\section*{Coincidence loss in a single-particle counter}

\subsection*{Conventions and premises}

$C$ is the true number concentration of particles whose pulses cross the counting threshold. $Q$ is the volume flow through the sensing zone, and all of this flow is illuminated. $n$ is the mean indicated count rate, and $C_{\mathrm{ind}}=n/Q$ is the indicated concentration. Premises:
\begin{itemize}
\item Particles arrive as a Poisson process of constant rate $\lambda=CQ$.
\item Each particle holds the signal above threshold for the same time $\tau$, starting at its arrival.
\item Overlapping pulses merge. The signal is high while at least one particle's interval $\tau$ is running, and each upward crossing gives one count.
\end{itemize}
The loss is governed by the mean number of arrivals per sensing time,
\begin{equation}
x=\lambda\tau=CQ\tau .
\label{x}
\end{equation}

\subsection*{Problem 1: empty intervals}

Find the probability that no particle arrives during a time $\tau$, and the probability density of the gap between successive arrivals.

\textbf{Solution.} Cut $\tau$ into $m$ equal slices. Slices are independent, and each holds an arrival with probability $x/m$ to leading order in $1/m$. Hence
\begin{equation}
P_0=\lim_{m\to\infty}\left(1-\frac{x}{m}\right)^{m}=e^{-x}.
\label{p0}
\end{equation}
A gap exceeds $t$ if the time $t$ after an arrival is empty. Disjoint intervals are independent, so this probability is $e^{-\lambda t}$. Minus its derivative is the gap density,
\begin{equation}
p(t)=\lambda e^{-\lambda t}.
\label{gap}
\end{equation}

\subsection*{Problem 2: indicated concentration}

Which arrivals are counted? Find $n$ and $C_{\mathrm{ind}}$.

\textbf{Solution.} An arrival gives an upward crossing if the signal is low just before it. This requires that no other particle arrived during the preceding time $\tau$. A particle that arrives while the signal is high is not counted, but it still prolongs the merged pulse.

The preceding interval is independent of the present arrival, so a fraction $e^{-x}$ of all arrivals is counted:
\begin{equation}
n=\lambda e^{-\lambda\tau},\qquad
C_{\mathrm{ind}}=\frac{n}{Q}=C\,e^{-CQ\tau}.
\label{main}
\end{equation}
The lost fraction is $1-e^{-x}$.

\subsection*{Problem 3: the same rate from merged pulses}

Find the mean number of particles per count and the mean length of a merged pulse. Recover $n$ from the mean time between counts.

\textbf{Solution.} A merged pulse of $k$ particles has $k-1$ gaps shorter than $\tau$, followed by one longer gap. Its probability is $(1-e^{-x})^{k-1}e^{-x}$, so the mean number of particles per count is
\begin{equation}
\langle k\rangle=\sum_{k=1}^{\infty}k\,(1-e^{-x})^{k-1}e^{-x}=e^{x}.
\label{k}
\end{equation}
By \eqref{gap}, a gap known to be shorter than $\tau$ has the mean
\begin{equation}
g=\frac{\int_0^\tau t\,\lambda e^{-\lambda t}\,dt}{\int_0^\tau \lambda e^{-\lambda t}\,dt}
=\frac{1}{\lambda}\,\frac{1-(1+x)e^{-x}}{1-e^{-x}} .
\end{equation}
The pulse lasts for its short gaps plus the final $\tau$. Its mean length is
\begin{equation}
t_{\mathrm{high}}=\tau+(e^{x}-1)\,g
=\tau+\frac{e^{x}-1-x}{\lambda}
=\frac{e^{x}-1}{\lambda}.
\label{high}
\end{equation}
The low state ends with the next arrival. The exponential gap has no memory, so the mean low time is $1/\lambda$. One cycle gives one count:
\begin{equation}
n=\frac{1}{t_{\mathrm{high}}+1/\lambda}=\lambda e^{-x},
\end{equation}
in agreement with \eqref{main}.

\subsection*{Problem 4: the maximum}

(a) Find the largest indicated rate at fixed $\tau$. (b) Let $\tau$ be the transit time at uniform speed $v$ through a zone of length $\ell$ and cross-section $A$. How do the peak values depend on $Q$?

\textbf{Solution.} (a) Differentiate \eqref{main}:
\begin{equation}
\frac{dn}{d\lambda}=(1-\lambda\tau)\,e^{-\lambda\tau}.
\end{equation}
The rate rises for $\lambda\tau<1$ and falls for $\lambda\tau>1$. The peak is at $x=1$:
\begin{equation}
n_{\max}=\frac{1}{e\,\tau},\qquad
C_{\mathrm{peak}}=\frac{1}{Q\tau},\qquad
C_{\mathrm{ind,max}}=\frac{1}{e\,Q\tau}.
\label{peak}
\end{equation}
At the peak the counter indicates $1/e$ of the true concentration.

(b) With $Q=Av$ and $\tau=\ell/v$, the product $Q\tau=A\ell=V$ is the sensing volume, and $x=CV$ is the mean number of particles in it. Then
\begin{equation}
C_{\mathrm{ind}}=C\,e^{-CV},\qquad n_{\max}=\frac{Q}{e\,V}.
\end{equation}
A faster flow raises the peak count rate in proportion to $Q$. It leaves the peak concentration and the lost fraction unchanged.

\subsection*{Problem 5: two true concentrations for one reading}

Show that each reading with $0<n<n_{\max}$ belongs to two true concentrations. Relate them, and find how a small relative change of $C$ shows in $n$.

\textbf{Solution.} Multiply \eqref{main} by $\tau$:
\begin{equation}
x\,e^{-x}=n\tau .
\label{roots}
\end{equation}
The left side rises continuously from $0$ to $1/e$ on $0\le x\le1$, then falls continuously towards $0$ as $x\to\infty$. For $0<n\tau<1/e$ there is one root $x_-<1$ and one root $x_+>1$, with $C_\pm=x_\pm/(Q\tau)$.

Equating $x_-e^{-x_-}$ and $x_+e^{-x_+}$ gives $x_+-x_-=\ln r$ with $r=x_+/x_->1$. Hence
\begin{equation}
x_-=\frac{\ln r}{r-1},\qquad x_+=\frac{r\ln r}{r-1}.
\label{pair}
\end{equation}
At fixed $Q$ and $\tau$, the logarithmic derivative of \eqref{main} is
\begin{equation}
\frac{dn}{n}=(1-x)\,\frac{dC}{C}.
\end{equation}
On the upper branch, $x>1$, more particles give fewer counts. At the peak the reading does not respond to first order.

\subsection*{Problem 6: dilution selects the root}

The sample is diluted by a factor $D>1$ with particle-free liquid. Particles neither break nor agglomerate, and $Q$ and $\tau$ stay fixed. Find $x$ of the undiluted sample from the readings $n_1$ (undiluted) and $n_D$ (diluted). When does dilution raise the reading?

\textbf{Solution.} Dilution replaces $x$ by $x/D$. The ratio of the readings is
\begin{equation}
\rho=\frac{n_D}{n_1}=\frac{1}{D}\,e^{x(1-1/D)} ,
\end{equation}
which increases strictly with $x$. It therefore has one inverse:
\begin{equation}
x=\frac{D}{D-1}\,\ln(D\rho).
\label{dil}
\end{equation}
A small relative error $\delta\rho/\rho$ shifts $x$ by $\frac{D}{D-1}\,\delta\rho/\rho$.

The reading rises, $\rho>1$, if
\begin{equation}
x>x_D=\frac{D\ln D}{D-1}.
\label{rise}
\end{equation}
Since $\ln D=\int_1^D dt/t>(D-1)/D$, the bound $x_D$ exceeds 1. A rise on dilution thus proves the upper branch. A fall does not prove the lower branch, because $1<x<x_D$ also gives a fall.

\subsection*{Problem 7: coarse particles in undiluted silica slurry}

A liquid-borne counter looks for coarse particles in a model silica CMP slurry. The flow is $Q=0.2\,\mathrm{cm^3\,s^{-1}}$ and the assumed sensing time is $\tau=2 \times 10^{-5}\,\mathrm{s}$. The fine abrasive is assumed to give a steady signal below threshold, so that coarse particles alone make pulses. The undiluted slurry reads $n_1=6000\,\mathrm{s^{-1}}$. After dilution by $D=10$ the reading is $n_D=11900\,\mathrm{s^{-1}}$. Both are taken as mean rates.

(a) Find the peak rate and the two candidate concentrations. (b) Select one. (c) Find the dilution that limits the lost fraction to $q=0.01$.

\textbf{Solution.} (a) From \eqref{peak}, $n_{\max}=1.84 \times 10^{4}\,\mathrm{s^{-1}}$, which lies above both readings. For the undiluted slurry $n_1\tau=0.120$. The roots of \eqref{roots}, the concentrations, and the diluted readings they predict are:

\begin{center}
\begin{tabular}{lccc}
Branch & $x$ & $C$ ($\mathrm{cm^{-3}}$) & predicted $n_D$ ($\mathrm{s^{-1}}$)\\
\hline
lower & $0.138$ & $3.44 \times 10^{4}$ & $679$\\
upper & $3.32$ & $8.30 \times 10^{5}$ & $1.19 \times 10^{4}$
\end{tabular}
\end{center}

(b) The reading rises on dilution, so \eqref{rise} selects the upper branch. Equation \eqref{dil} gives, without use of the table,
\begin{equation}
x=3.32,\qquad C=\frac{x}{Q\tau}=8.30 \times 10^{5}\,\mathrm{cm^{-3}} .
\end{equation}
This agrees with the upper root within one percent. The undiluted slurry indicates $n_1/Q=30000\,\mathrm{cm^{-3}}$, too low by a factor of $27.7$. Taking the lower root as a coincidence correction would still leave the result too low by a factor of $24.1$.

The true concentration $C$ of the undiluted slurry is varied in the figure, which shows the count rates before and after dilution by $D=10$ at fixed $Q=0.2\,\mathrm{cm^3\,s^{-1}}$ and $\tau=2 \times 10^{-5}\,\mathrm{s}$. The points place each reading at both candidate concentrations. The reading $n_1$ lies on the undiluted curve at both, whereas $n_D$ meets the diluted curve only at the upper root and lies far above it at the lower one.

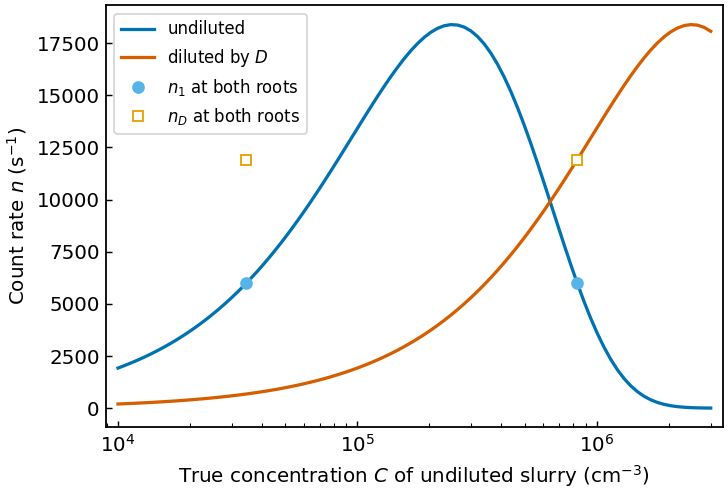

(c) The lost fraction after dilution by $D_q$ is $1-e^{-x/D_q}$. Setting it equal to $q$ gives
\begin{equation}
D_q=\frac{x}{-\ln(1-q)}=330 .
\label{dq}
\end{equation}
The count rate is then $-(1-q)\ln(1-q)/\tau=497\,\mathrm{s^{-1}}$.

\subsection*{Problem 8: the threshold is lowered to the abrasive}

The threshold is now set so low that each abrasive particle also gives a pulse, of the same assumed length $\tau$. The model abrasive consists of equal spheres of assumed diameter $d=100\,\mathrm{nm}$ at an assumed solid volume fraction $\phi=0.05$. Arrivals are again taken as Poisson. What does the counter indicate in undiluted slurry during $t=3600\,\mathrm{s}$, and what dilution restores the loss limit $q$?

\textbf{Solution.} One sphere has the volume $\pi d^3/6$, so the abrasive concentration is
\begin{equation}
C_a=\frac{6\phi}{\pi d^3}=9.55 \times 10^{13}\,\mathrm{cm^{-3}} .
\end{equation}
Abrasive and coarse particles add to
\begin{equation}
x_t=C_aQ\tau+x=3.82 \times 10^{8} .
\end{equation}
The expected number of counts in time $t$ is $N=(t/\tau)\,x_te^{-x_t}$, with the decimal logarithm
\begin{equation}
\log_{10}N=\log_{10}\frac{t\,x_t}{\tau}-\frac{x_t}{\ln 10}=-1.66 \times 10^{8} .
\end{equation}
The probability of at least one count cannot exceed $N$. The model counter therefore reads zero with a probability of at least $1-N$, because its signal stays high and gives no upward crossings. A zero reading here marks the far end of the upper branch, where $C_{\mathrm{ind}}\to0$ as $C\to\infty$.

Equation \eqref{dq} with $x_t$ in place of $x$ gives the required dilution factor $3.80 \times 10^{10}$. The count rate at that dilution equals the one in Problem 7(c), since it depends on $q$ and $\tau$ alone.